# Appendix: A two-shape model of the 33/140 rule for a tip-loaded cantilever

## 1. Beam, end block and conventions

A micromechanical switch has a cantilever with a block of contact metal at its free end. The model is a uniform Euler–Bernoulli beam of length $L$, bending stiffness $EI$ and total mass $m>0$, clamped at $x=0$. The block is a point mass $M\ge 0$ at $x=L$, without rotary inertia. Damping and actuation forces are absent, and the transverse deflection is small and measured from static equilibrium.

The coordinate along the beam is $\xi=x/L$, and primes on functions of $\xi$ denote derivatives with respect to $\xi$. A free vibration has the form $W(\xi)\cos\omega t$. Three quantities carry the calculation:

$$
k=\frac{3EI}{L^3},\qquad \mu=\frac{M}{m},\qquad y=\frac{k}{m\,\omega^2}. \tag{1}
$$

Here $k$ is the static stiffness against a force at the tip, as Section 2 confirms. The number $y$ is the mass, in units of $m$, that a massless spring $k$ would need at its end to vibrate at $\omega$. A larger $y$ means a lower frequency.

The rule to be examined is

$$
\omega_{\rm R}^2=\frac{3EI/L^3}{M+\tfrac{33}{140}\,m},
\qquad\text{or}\qquad y_{\rm R}=\mu+\frac{33}{140}. \tag{2}
$$

The general statement is that $\omega_{\rm R}$ lies above the true fundamental frequency $\omega_1$ of the beam with its point mass.

## 2. One shape: the rule

Equating the largest bending energy to the largest kinetic energy gives the Rayleigh quotient

$$
\omega^2[W]=\frac{\dfrac{EI}{L^3}\displaystyle\int_0^1 (W'')^2\,d\xi}{m\displaystyle\int_0^1 W^2\,d\xi+M\,W(1)^2}. \tag{3}
$$

A shape is admissible if it is not identically zero, obeys $W(0)=W'(0)=0$ and has a square-integrable second derivative. By Rayleigh's principle, the minimum of (3) over all admissible shapes is $\omega_1^2$, and a shape that reaches the minimum is a fundamental mode.

The trial shape is the static deflection under an end force, scaled to unit tip deflection:

$$
\varphi_1(\xi)=\frac{3\xi^2-\xi^3}{2}. \tag{4}
$$

It satisfies $\varphi_1''''=0$, the clamp conditions and $\varphi_1''(1)=0$. For a tip deflection $\delta$ the end force is $-EI\,\delta\,\varphi_1'''(1)/L^3=3EI\,\delta/L^3$, which confirms $k$ in (1).

The two integrals are

$$
\int_0^1(\varphi_1'')^2d\xi=\int_0^1 9(1-\xi)^2d\xi=3,
$$

$$
\int_0^1\varphi_1^2\,d\xi=\frac14\left(\frac95-1+\frac17\right)=\frac{33}{140}. \tag{5}
$$

With $\varphi_1(1)=1$, the quotient (3) becomes the rule (2).

The bound is strict. A mode obeys $W''''=(3/y)\,W$ inside the beam, with $3/y>0$. The shape $\varphi_1$ has a vanishing fourth derivative but is not itself zero, so it is not a mode. Hence $\omega_{\rm R}>\omega_1$ for every $m>0$ and $M\ge0$.

## 3. Two shapes: a symmetric matrix

A single trial function fixes the shape up to its amplitude. Two functions are therefore the fewest that let the shape respond to the inertia of the beam. The second one is chosen to vanish at the tip:

$$
\varphi_2(\xi)=\frac{\sqrt3}{2}\,\xi^2(1-\xi),\qquad W=q_1\varphi_1+q_2\varphi_2. \tag{6}
$$

The amplitude $q_1$ is then the tip deflection, and $q_2$ measures the departure from the static shape. Together the two functions span all cubic polynomials that satisfy the clamp conditions.

The bending energy has no cross term. Two integrations by parts give

$$
\int_0^1\varphi_1''\varphi_2''\,d\xi
=\Big[\varphi_1''\varphi_2'-\varphi_1'''\varphi_2\Big]_0^1+\int_0^1\varphi_1''''\varphi_2\,d\xi=0, \tag{7}
$$

because $\varphi_1''(1)=0$, $\varphi_2'(0)=0$, $\varphi_2(0)=\varphi_2(1)=0$ and $\varphi_1''''=0$. The prefactor in (6) makes the remaining bending integral equal to that of the first shape:

$$
\int_0^1(\varphi_2'')^2d\xi=\frac34\int_0^1(2-6\xi)^2d\xi=3. \tag{8}
$$

The kinetic energy needs two more integrals:

$$
\int_0^1\varphi_1\varphi_2\,d\xi=\frac{2\sqrt3}{105},\qquad
\int_0^1\varphi_2^2\,d\xi=\frac1{140}. \tag{9}
$$

The point mass contributes to the first diagonal element alone, since $\varphi_2(1)=0$. Inserting (6) into (3) and using (1) gives

$$
y=\frac{q^{\mathsf T}G\,q}{q^{\mathsf T}q},\qquad
G=\begin{pmatrix}\mu+\dfrac{33}{140} & \dfrac{2\sqrt3}{105}\\ \dfrac{2\sqrt3}{105} & \dfrac1{140}\end{pmatrix}. \tag{10}
$$

The lowest frequency in this space belongs to the largest value of $y$, which is the larger eigenvalue of $G$. The rule (2) is the upper-left element of $G$, obtained by setting $q_2=0$.

## 4. Closed solution and the sign of the error

The condition $\det(G-y)=0$ reads

$$
\left(y-\mu-\frac{33}{140}\right)\left(y-\frac1{140}\right)=\frac{4}{3675}. \tag{11}
$$

Its larger root is

$$
y_2=\frac12\left[\mu+\frac{17}{70}+\sqrt{\left(\mu+\frac8{35}\right)^2+\frac{16}{3675}}\;\right]. \tag{12}
$$

If the last term under the root is dropped, (12) becomes $\mu+33/140$. That term is positive, so $y_2>y_{\rm R}$, and the two-shape frequency lies below the rule for every $\mu\ge0$. The model thus contains the rule and shows the sign of its error in closed form.

The size of the shift follows from (11):

$$
\Delta=y_2-\mu-\frac{33}{140}=\frac{4}{3675\,\left(y_2-\tfrac1{140}\right)}. \tag{13}
$$

Since $y_2>\mu+33/140$, the shift obeys

$$
0<\Delta<\frac{4}{3675\,(\mu+\tfrac{8}{35})}\le\frac1{210}. \tag{14}
$$

By (12), $y_2$ grows with $\mu$. By (13), $\Delta$ therefore falls as the tip becomes heavier, and it tends to zero as $\mu\to\infty$.

The first row of $Gq=y_2q$ gives the change of shape,

$$
\frac{q_2}{q_1}=\frac{105}{2\sqrt3}\,\Delta>0. \tag{15}
$$

Because $\varphi_2$ is positive between clamp and tip, the beam's own inertia increases the deflection there at fixed tip deflection. As $\mu\to\infty$ the ratio vanishes and the mode of the model tends to the static end-load shape.

## 5. Comparison with the full beam

For the full beam let $\beta^4=3/y$, with $\beta>0$. The mode equation is $W''''=\beta^4W$, and the clamp leaves

$$
W=A(\cosh\beta\xi-\cos\beta\xi)+B(\sinh\beta\xi-\sin\beta\xi). \tag{16}
$$

At the tip the bending moment vanishes and the shear force accelerates the point mass:

$$
W''(1)=0,\qquad W'''(1)=-\mu\beta^4W(1). \tag{17}
$$

A solution with $A$ and $B$ not both zero exists if

$$
1+\cos\beta\cosh\beta=\mu\beta\,(\sin\beta\cosh\beta-\cos\beta\sinh\beta). \tag{18}
$$

The smallest positive root $\beta_1$ gives the fundamental, $y_1=3/\beta_1^4$.

Every shape of Section 3 is admissible in (3), and none of these cubics is a mode of the full beam, since their fourth derivatives vanish. The three levels of description are therefore ordered as

$$
y_{\rm R}<y_2<y_1,\qquad\text{that is}\qquad \omega_{\rm R}>\omega_2>\omega_1. \tag{19}
$$

The heavy-tip limit identifies the fraction 33/140 in the full beam as well. For small $\beta$,

$$
1+\cos\beta\cosh\beta=2-\frac{\beta^4}{6}+O(\beta^8),
$$

$$
\sin\beta\cosh\beta-\cos\beta\sinh\beta=\frac{2\beta^3}{3}-\frac{\beta^7}{315}+O(\beta^{11}). \tag{20}
$$

Solving (18) for $\mu$ gives

$$
\mu=\frac{3}{\beta^4}\left(1-\frac{\beta^4}{12}+\frac{\beta^4}{210}\right)+O(\beta^4)
=\frac3{\beta^4}-\frac{33}{140}+O(\beta^4). \tag{21}
$$

By (19), $y_1>\mu$, so $\beta_1^4<3/\mu$ tends to zero as $\mu\to\infty$. It follows that $y_1-\mu\to33/140$. The trial-shape fraction is thus the limiting beam contribution of the full problem, not of the trial space alone.

## 6. Numbers

The difference $y-\mu$ is the fraction of the beam mass that acts at the tip. The rule sets it to 33/140 = 0.23571 for every mass ratio. The last column gives the relative excess of the rule's frequency, $\omega_{\rm R}/\omega_1-1=\sqrt{y_1/y_{\rm R}}-1$.

| $\mu=M/m$ | two shapes, $y_2-\mu$ | full beam, $y_1-\mu$ | excess of the rule (%) |
|---|---|---|---|
| 0 | 0.24038 | 0.24267 | 1.47 |
| 0.543 | 0.23712 | 0.23780 | 0.134 |
| 1 | 0.23660 | 0.23702 | 0.0530 |
| 4 | 0.23597 | 0.23609 | 0.00448 |

The excess falls from row to row. For the bare beam, $\mu=0$, the second shape supplies 67.1 % of the difference between $y_1$ and $y_{\rm R}$.

The mass ratio $\mu$ runs from 0 to 2 in the plot of $y-\mu$ for the rule, the two-shape model and the full beam. Both curves fall towards the constant 33/140 of the rule as the tip becomes heavier, and the two-shape curve stays between the rule and the full beam.

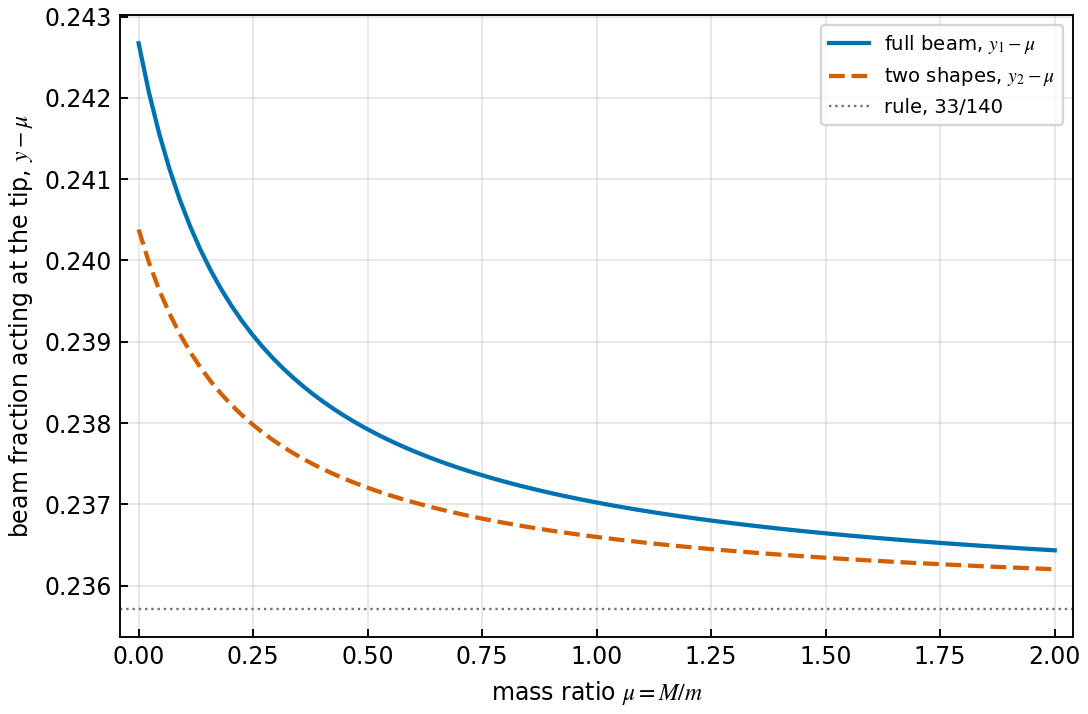

The second row belongs to a model switch beam of length 200 µm, width 30 µm and thickness 2 µm, with an end block of mass 1.5 × 10⁻¹¹ kg. Young's modulus is assumed to be 160 GPa and the beam density 2300 kg/m³. With width $w$ and thickness $t$, the second moment of area is $I=wt^3/12$. The results for this model are:

- tip stiffness $k$ = 1.20 N/m and beam mass $m$ = 2.76 × 10⁻¹¹ kg
- rule (2): $\omega_{\rm R}/2\pi$ = 37.595 kHz
- two shapes (12): $\omega_2/2\pi$ = 37.561 kHz
- full beam (18): $\omega_1/2\pi$ = 37.545 kHz

The order of the three frequencies is that of (19).

The bound also fixes the sign of an error in weighing. If $k$ and $m$ are known and the block's mass is inferred from the fundamental frequency through the rule, the result is

$$
M_{\rm inf}=\frac{k}{\omega_1^2}-\frac{33}{140}\,m=m\left(y_1-\frac{33}{140}\right)>M. \tag{22}
$$

The inferred mass is too large for every $m>0$. For the model switch beam it exceeds the block's mass by 0.38 %.